Wall temperature rise during an exothermic clean

A polysilicon film of thickness h is etched from a quartz furnace liner at the constant rate R (thickness per time). The reaction warms the liner. How does the temperature rise at the end of the clean respond if one condition is changed: the etch rate, the film thickness, the heat capacity of the liner, its cooling, or the continuity of the clean?

Premises and result

Let θ(t) be the liner temperature minus its value before the clean. All areal quantities refer to the area covered by film. The premises are:

• The liner has one temperature through its thickness and a constant areal heat capacity C. The heat capacity of the film is left out.
• The liner receives the heat Q per volume of film removed, with Q > 0 and constant.
• Before the clean the liner is in thermal balance with its surroundings. During the clean the surroundings and any heater power stay unchanged, and the net heat loss per area grows by Hθ, with H constant.

The heat balance per area is then

C dθ/dt = QR − Hθ, θ(0) = 0.

Its solution is θ(t) = (QR/H)[1 − exp(−Ht/C)]. The film is gone at t = h/R, so the final rise is

ΔT = (QR/H)[1 − exp(−x)], x = Hh/(CR).   (1)

The number x is the duration of the clean, h/R, divided by the thermal time constant, C/H. Since θ increases throughout the clean, ΔT is also the highest rise reached.

The same result can be written as a sum over portions of heat. A portion released when the thickness u is still to be removed has the time u/R left in which to leak away. The fraction exp(−Hu/(CR)) of it survives to the end, so

ΔT = (Q/C) ∫₀ʰ exp(−Hu/(CR)) du.   (2)

The integrand is at most 1, which gives the adiabatic bound ΔT ≤ Qh/C. The bound is approached as H → 0.

Prediction by reasoning

Rate doubled. The total heat is unchanged, but each portion has half the time to leak away. By (2), ΔT rises. It less than doubles: the doubled source doubles θ at every fixed time, but the clean now ends at half the former time, when θ is still lower than it would become later.

Film thickness doubled. The added half of the film is etched first. Its heat adds to the final rise, so ΔT goes up. This heat is older than that of the original film by one original duration, so it contributes less than the original film does. Again ΔT less than doubles.

Heat capacity doubled. The plateau QR/H stays the same, but θ approaches it more slowly while the duration is unchanged. ΔT falls. It falls by less than half, because the prefactor Q/C in (2) is halved while every surviving fraction increases.

Cooling coefficient doubled. Every surviving fraction in (2) decreases, so ΔT falls. The plateau is halved, but it is approached faster, so the final rise stays above half its former value.

Pause inserted at half thickness. Heat from the first half of the film gets extra time to leak away, while heat from the second half is unaffected. ΔT falls, but not below the rise produced by half the film alone.

Prediction by calculation

Write y = exp(−x/2), with x taken before the change. Then 1 − exp(−x) = (1 − y)(1 + y). Inserting each doubled parameter into (1) and dividing by the original ΔT gives the response ratios:

R → 2R:  2(1 − y)/(1 − y²) = 2/(1 + y)
h → 2h:  (1 − y⁴)/(1 − y²) = 1 + y²
C → 2C:  (1 − y)/(1 − y²) = 1/(1 + y)
H → 2H:  (1/2)(1 − y⁴)/(1 − y²) = (1 + y²)/2

Because 0 < y < 1, the first two ratios lie between 1 and 2, and the last two between 1/2 and 1. This confirms the signs and bounds found by reasoning.

For a pause of length s, each half of the film by itself produces the rise (QR/H)(1 − y). The contribution of the first half is multiplied by exp(−Hs/C) during the pause and by y during the second half of the etch. The final rise is therefore

ΔT(s) = (QR/H)(1 − y)[1 + y exp(−Hs/C)],

and its ratio to the uninterrupted rise is [1 + y exp(−Hs/C)]/(1 + y). The final rise exceeds the rise at the start of the pause, (QR/H)(1 − y), so it is still the highest of the whole run.

A model liner

Take a film of h = 6000 nm and an etch rate of R = 10 nm/s. The model uses the assumed values Q = 10⁵ J/cm³, C = 10⁴ J/(m² K) and H = 25 W/(m² K). The temperatures below are therefore results of this model liner.

The clean lasts 600 s and the thermal time constant is 400 s, so x = 1.50. The plateau is QR/H = 40 K and the adiabatic bound is Qh/C = 60 K. Equation (1) gives ΔT = 31.1 K.

For the changes, made one at a time, the model predicts:

Rate doubled: ratio 1.36, final rise 42.2 K.
Film thickness doubled: ratio 1.22, final rise 38.0 K.
Heat capacity doubled: ratio 0.679, final rise 21.1 K.
Cooling coefficient doubled: ratio 0.612, final rise 19.0 K.
Pause of 400 s at half thickness: ratio 0.797, final rise 24.8 K.

Which doubling warms the liner more?

Doubling the rate and doubling the film thickness both raise ΔT, but their order depends on x. The doubled rate has the larger effect when 2/(1 + y) > 1 + y², that is, when

y³ + y² + y < 1.

The left side increases with y, and y decreases with x. There is thus one crossover, at y = 0.544 or x = 1.22. Below this x, the thicker film gives the larger rise; above it, the faster etch does. The model liner lies above the crossover, in agreement with the two ratios listed.

The limits show the reason. For x → 0, little heat leaks away during the clean: the rate ratio tends to 1 and the thickness ratio to 2, because ΔT is set by the total heat Qh. For x → ∞, the liner reaches its plateau: the rate ratio tends to 2 and the thickness ratio to 1, because ΔT is set by the heating power QR.

The same limits separate the two ways of lowering ΔT. Doubling C halves the rise for x → 0 and leaves it unchanged for x → ∞. Doubling H leaves it unchanged for x → 0 and halves it for x → ∞. A long pause has the same ratio as a doubled heat capacity, 1/(1 + y), since the liner then cools fully between two cleans of half the film each.

The two ratios above 1 cross at x = 1.22, and the two below 1 cross at the same x, where doubling C and doubling H lower the final rise equally. The curves show the response ratios for the four doublings, made one at a time, against the value of x before the change; no other parameter enters.

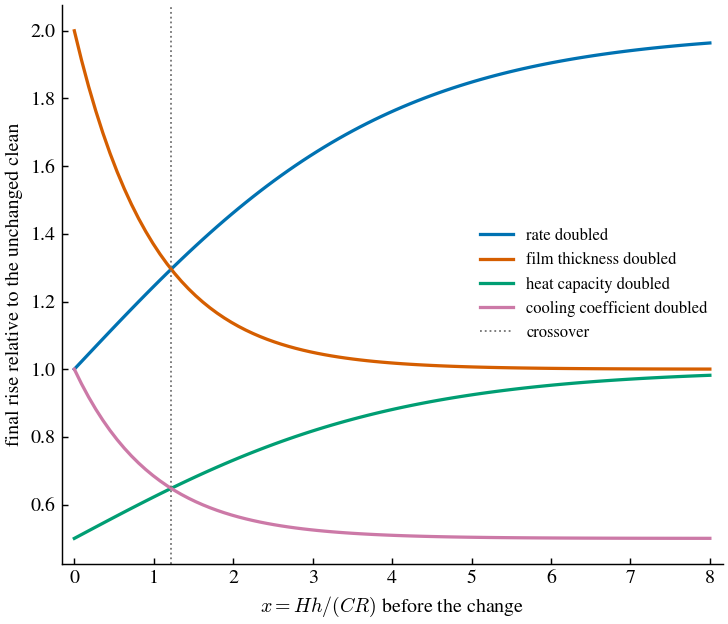

